# Electron and hole densities in a polarisation superjunction

An undoped GaN/AlGaN/GaN stack carries fixed charges $+\sigma$ and $-\sigma$ per unit area on its two interfaces, a distance $d$ apart. Electrons collect at the positive interface and holes at the negative one. With confinement and Fermi energies set to zero, their sheet densities are

$$n=p=\frac{1}{q}\left[\sigma-\frac{\varepsilon}{d}\left(\frac{E_g}{q}+V_R\right)\right], \tag{1}$$

until both vanish at the reverse bias

$$V_{\rm dep}=\frac{\sigma d}{\varepsilon}-\frac{E_g}{q}. \tag{2}$$

Here $q>0$ is the elementary charge, $\varepsilon$ the absolute permittivity of the AlGaN, $E_g$ the gap of the GaN and $V_R$ the reverse bias between the sheets. SI units are used. The comments below supply the premises and the steps.

### On "undoped, symmetric stack": the premises

- **P1, geometry.** The $z$ axis points upward. GaN of permittivity $\varepsilon_s$ fills $z<0$ and $z>d$, and the AlGaN barrier fills $0<z<d$. The stack is laterally uniform, and the dielectrics are linear.
- **P2, polarisation.** The built-in polarisation, spontaneous plus piezoelectric, points along $z$ and is uniform in each layer. Its $z$ component is $P_G$ in both GaN layers and $P_A$ in the barrier. The stack is oriented so that $P_G>P_A$.
- **P3, charges.** There are no dopants or traps. The GaN layers are thick, their outer faces are compensated, and the electric field vanishes deep inside each of them.
- **P4, bands.** Both GaN layers have the same gap and the same offsets to the barrier. The barrier's conduction edge is higher by $\Delta E_c>0$, and its valence edge is lower. Carriers neither enter nor cross it.
- **P5, contacts.** The temperature is zero. Each sheet is in equilibrium with its own contact, at quasi-Fermi level $E_{Fn}$ for electrons and $E_{Fp}$ for holes. The electron contact is at a potential $V_R\ge 0$ above the hole contact.
- **P6, sheet limit.** In an occupied sheet the quasi-Fermi level coincides with the GaN band edge at the interface. This is the meaning of zero confinement and Fermi energies.

### On $\pm\sigma$: why the two charges are equal and opposite

A polarisation $P(z)$ is equivalent to a bound charge density $-dP/dz$. By P2 this density vanishes inside each layer. Integrating it across an interface gives the polarisation below minus the polarisation above. The interface at $z=0$ therefore carries

$$\sigma=P_G-P_A>0,$$

and the interface at $z=d$ carries $P_A-P_G=-\sigma$. The two magnitudes agree because the same pair of materials meets twice, in opposite order.

### On $n=p$: what enforces the balance

Let $F$ be the $z$ component of the field in the barrier. It is uniform, because the barrier holds no charge. Apply Gauss's law to a box that starts deep in the lower GaN, where the field is zero, and ends inside the barrier. The box encloses the charge $\sigma-qn$ per unit area, so

$$\varepsilon F=\sigma-qn. \tag{3}$$

A second box starts inside the barrier and ends deep in the upper GaN. It encloses $-\sigma+qp$, and the flux $\varepsilon F$ enters through its lower face:

$$-\varepsilon F=-\sigma+qp. \tag{4}$$

Adding (3) and (4) gives $n=p$. Neither box depends on how the carriers are spread within the GaN, so P6 has not been used.

The balance rests on P3. If the fields deep in the lower and upper GaN were $F_-$ and $F_+$, the same sum would give $q(p-n)=\varepsilon_s(F_+-F_-)$.

### On $E_g$: why the gap is that of GaN

A band edge is an electron energy. It varies as $-q\phi$ with the electrostatic potential $\phi$, so its slope is $q$ times the field. Follow the conduction edge upward from the GaN side of the lower interface, $z=0^-$, to the GaN side of the upper one, $z=d^+$. It steps up by $\Delta E_c$, climbs by $qFd$ and steps down by $\Delta E_c$:

$$E_c(d^+)-E_c(0^-)=\Delta E_c+qFd-\Delta E_c=qFd. \tag{5}$$

The offsets cancel by the symmetry in P4. The holes sit in the upper GaN, where the valence edge is

$$E_v(d^+)=E_c(d^+)-E_g. \tag{6}$$

Both kinds of carrier live in GaN, so the GaN gap enters (6). The potential drop in (5) lies across the barrier, so the AlGaN permittivity enters through (3).

### On $V_R$: why it adds to the gap

Raising the potential of a contact lowers its Fermi level. P5 therefore gives

$$E_{Fp}-E_{Fn}=qV_R. \tag{7}$$

Measure each quasi-Fermi level into its band, starting from the edge at the interface:

$$\delta_n=E_{Fn}-E_c(0^-),\qquad \delta_p=E_v(d^+)-E_{Fp}.$$

Then $E_c(0^-)=E_{Fn}-\delta_n$, and by (6) $E_c(d^+)=E_{Fp}+\delta_p+E_g$. Insert these in (5) and use (7):

$$qFd=E_g+qV_R+\delta_n+\delta_p. \tag{8}$$

The barrier has to tilt the bands by one gap before both sheets can be occupied at a common Fermi level. Reverse bias separates the two levels and demands a further tilt $qV_R$.

### On the last step: eliminating the field

P6 sets $\delta_n=\delta_p=0$, and (8) becomes

$$F=\frac{E_g/q+V_R}{d}. \tag{9}$$

Equation (3) gives $qn=\sigma-\varepsilon F$. Substituting (9) and using $n=p$ yields (1). Setting the bracket in (1) to zero yields (2).

While the sheets are occupied, the field (9) is independent of $\sigma$. At fixed $d$, $\varepsilon$, $E_g$ and bias, extra polarisation charge is screened one for one by extra carriers. Reverse bias removes carriers, uncovers the fixed charges and thereby raises the field.

Equations (1) and (2) combine to

$$qn=qp=\frac{\varepsilon}{d}\,(V_{\rm dep}-V_R). \tag{10}$$

The sheets thus form a parallel-plate capacitor with capacitance per unit area $C=-q\,dn/dV_R=\varepsilon/d$.

### On the range: where the bracket turns negative

Gauss's law shows that the field in each GaN layer points downward when its sheet is occupied. The conduction edge of the lower GaN is then lowest at the interface, and the valence edge of the upper GaN is highest there. Occupied sheets therefore need $\delta_n,\delta_p\ge0$.

With $n>0$, equation (3) gives $F<\sigma/\varepsilon$, while (8) gives $Fd\ge E_g/q+V_R$. Together these require $V_R<V_{\rm dep}$. For $V_R\ge V_{\rm dep}$ the sheets are consequently empty, and

$$n=p=0,\qquad F=\frac{\sigma}{\varepsilon}.$$

The vertical field has saturated. Equation (8) now reads $\delta_n+\delta_p=-q(V_R-V_{\rm dep})$, so further bias moves the quasi-Fermi levels into the gap.

The sheets exist at zero bias if $V_{\rm dep}>0$, that is, if $d$ exceeds the critical thickness

$$d_c=\frac{\varepsilon E_g}{q\sigma}.$$

In terms of $d_c$, the zero-bias density and the depletion voltage are

$$n_0=\frac{\sigma}{q}\left(1-\frac{d_c}{d}\right),\qquad V_{\rm dep}=\frac{E_g}{q}\left(\frac{d}{d_c}-1\right). \tag{11}$$

Thickening the barrier drives $n_0$ toward the ceiling $\sigma/q$, whereas $V_{\rm dep}$ grows linearly. Equation (1) holds under P1–P6 for $d>d_c$ and $0\le V_R\le V_{\rm dep}$.

### On the origin of carriers without dopants

Create an electron–hole pair by removing a valence electron from the upper GaN and adding a conduction electron to the lower GaN. Apart from the change in field energy, this costs $E_g$. The contacts receive one electron at $E_{Fp}$ and give one up at $E_{Fn}$, which costs a further $qV_R$ by (7).

The field energy per unit area is $\varepsilon F^2d/2$. With (3), the energy of stack and contacts per unit area is

$$G(n)=\frac{d\,(\sigma-qn)^2}{2\varepsilon}+n\,(E_g+qV_R). \tag{12}$$

Its derivative is $G'=-qd(\sigma-qn)/\varepsilon+E_g+qV_R$, and $G''=q^2d/\varepsilon$ is positive. The condition $G'=0$ thus locates a minimum, and it reproduces (1). The pairs are paid for by the field energy that their screening releases. Since $G'(0)=q(V_R-V_{\rm dep})$, the minimum over $n\ge0$ lies at $n=0$ once the bias reaches $V_{\rm dep}$.

### On P6: what the sheet limit leaves out

Replace P6 by a variational Hartree model. Each sheet occupies one subband of a parabolic, spin-degenerate band with isotropic mass $m$. At distance $s$ from the interface, take the normalised Fang–Howard trial function

$$\psi(s)=\sqrt{b^3/2}\;s\,e^{-bs/2},$$

with an adjustable inverse length $b$. Three energies per unit area follow.

1. Motion normal to the interface contributes $n(\hbar^2/2m)\int_0^\infty\psi'^2\,ds=n\hbar^2b^2/8m$.
2. The density of carriers lying beyond $s$ is $n\,e^{-bs}(1+bs+b^2s^2/2)$. By Gauss's law the field magnitude in the GaN is $q/\varepsilon_s$ times this. Integrating $\varepsilon_s/2$ times its square gives $33q^2n^2/(32\varepsilon_sb)$.
3. Filling the constant density of states $m/\pi\hbar^2$ gives an in-plane kinetic energy $\pi\hbar^2n^2/2m$.

Their sum is

$$U=\frac{n\hbar^2b^2}{8m}+\frac{33q^2n^2}{32\varepsilon_sb}+\frac{\pi\hbar^2n^2}{2m}.$$

The condition $\partial U/\partial b=0$ fixes

$$b^3=\frac{33\,mq^2n}{8\varepsilon_s\hbar^2}.$$

Because $U$ is stationary in $b$, its total derivative with respect to $n$ equals the partial derivative at fixed $b$. The middle term contributes $33q^2n/(16\varepsilon_sb)$, which equals $\hbar^2b^2/2m$ at the optimum. Hence

$$\frac{dU}{dn}=\frac{5\hbar^2b^2}{8m}+\frac{\pi\hbar^2n}{m}. \tag{13}$$

The first term is the confinement energy, proportional to $n^{2/3}$. The second is the Fermi energy, proportional to $n$.

Let $\delta(n)$ be the sum of (13) over the electron and hole sheets. Adding both energies $U$ to (12) and minimising gives (8) with $\delta_n+\delta_p=\delta(n)$, or

$$\frac{q^2d}{\varepsilon}\,n+\delta(n)=q\,(V_{\rm dep}-V_R). \tag{14}$$

The left side rises monotonically from zero, so there is one root for each $V_R<V_{\rm dep}$. Comparison with (10) shows that this root lies below (1) by the fraction $\delta(n)/[q(V_{\rm dep}-V_R)]$. Since $\delta(0)=0$, the depletion voltage (2) is unchanged. As $n\to0$ the $n^{2/3}$ term dominates the left side, so in this model the density approaches zero as $(V_{\rm dep}-V_R)^{3/2}$.

### On "superjunction": the link to field shaping

The charges per unit area sum to $\sigma-qn-\sigma+qp=0$ at every bias, including full depletion. Now allow the potential to vary along a lateral coordinate $y$. If $\phi_0(z)$ is the potential of the depleted stack, then

$$\phi(y,z)=\phi_0(z)-F_y\,y$$

satisfies Poisson's equation for any constant $F_y$. The added term has zero Laplacian, is continuous across the interfaces and leaves the normal flux unchanged. The depleted stack therefore admits a uniform lateral field.

Take a depleted region of length $L$ whose boundary potentials match this solution. It supports the voltage $F_yL$, and the field magnitude in its barrier is $\sqrt{F_y^2+(\sigma/\varepsilon)^2}$. If the barrier is assigned a limiting field $F_c>\sigma/\varepsilon$, it reaches that limit at the lateral voltage $L\sqrt{F_c^2-(\sigma/\varepsilon)^2}$. This voltage is proportional to $L$ and falls as $\sigma$ rises.

### Numerical illustration

Take an Al fraction $x$ = 0.23 and a barrier thickness $d$ = 47 nm. The following are assumed parameters of a model stack, and the results are the model's:

- an interface charge linear in composition, $\sigma=qN_1x$, with $N_1$ = 5.0 × 10¹³ cm⁻²;
- a gap $E_g$ = 3.4 eV;
- relative permittivities of 9 in the barrier and 10 in the GaN layers;
- for (14), electron and hole masses of 0.2 and 2 times the free-electron mass.

The interface charge is $\sigma/q$ = 1.15 × 10¹³ cm⁻², and the unscreened drop across the barrier is $\sigma d/\varepsilon$ = 10.9 V. The critical thickness is $d_c$ = 14.7 nm, less than $d$, so both sheets are present at zero bias. Equation (11) gives $n_0$ = 7.90 × 10¹² cm⁻² and $V_{\rm dep}$ = 7.47 V. The capacitance in the sheet limit is $C$ = 170 nF/cm².

| $V_R$ (V) | $F$ from (9) (MV/cm) | $n=p$ from (1) (cm⁻²) | $n=p$ from (14) (cm⁻²) |
|---|---|---|---|
| 0 | 0.723 | 7.90 × 10¹² | 7.33 × 10¹² |
| 3 | 1.36 | 4.73 × 10¹² | 4.34 × 10¹² |
| 6 | 2 | 1.55 × 10¹² | 1.38 × 10¹² |
| 7.47 | 2.31 | 0 | 0 |

At zero bias the confinement and Fermi energies add up to $\delta$ = 0.54 eV and lower the density by 7.2 %. At 6 V the reduction is larger, 11 %. In both treatments the electron and hole sheets empty together at 7.47 V, leaving a neutral stack with a vertical field of 2.31 MV/cm in its barrier.

A straight line of slope $-C/q$ marks the sheet limit (1) in the plot of density against reverse bias, drawn for this stack with $x$ = 0.23 and $d$ = 47 nm. The Hartree result (14) runs just below it, and the absolute difference shrinks as the sheets empty, even though the fractional difference grows. Both curves reach zero at $V_{\rm dep}$ and stay there at higher bias.

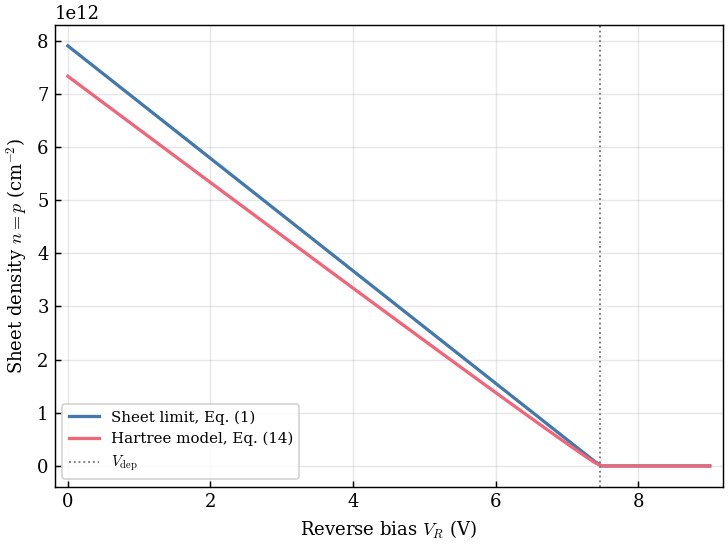

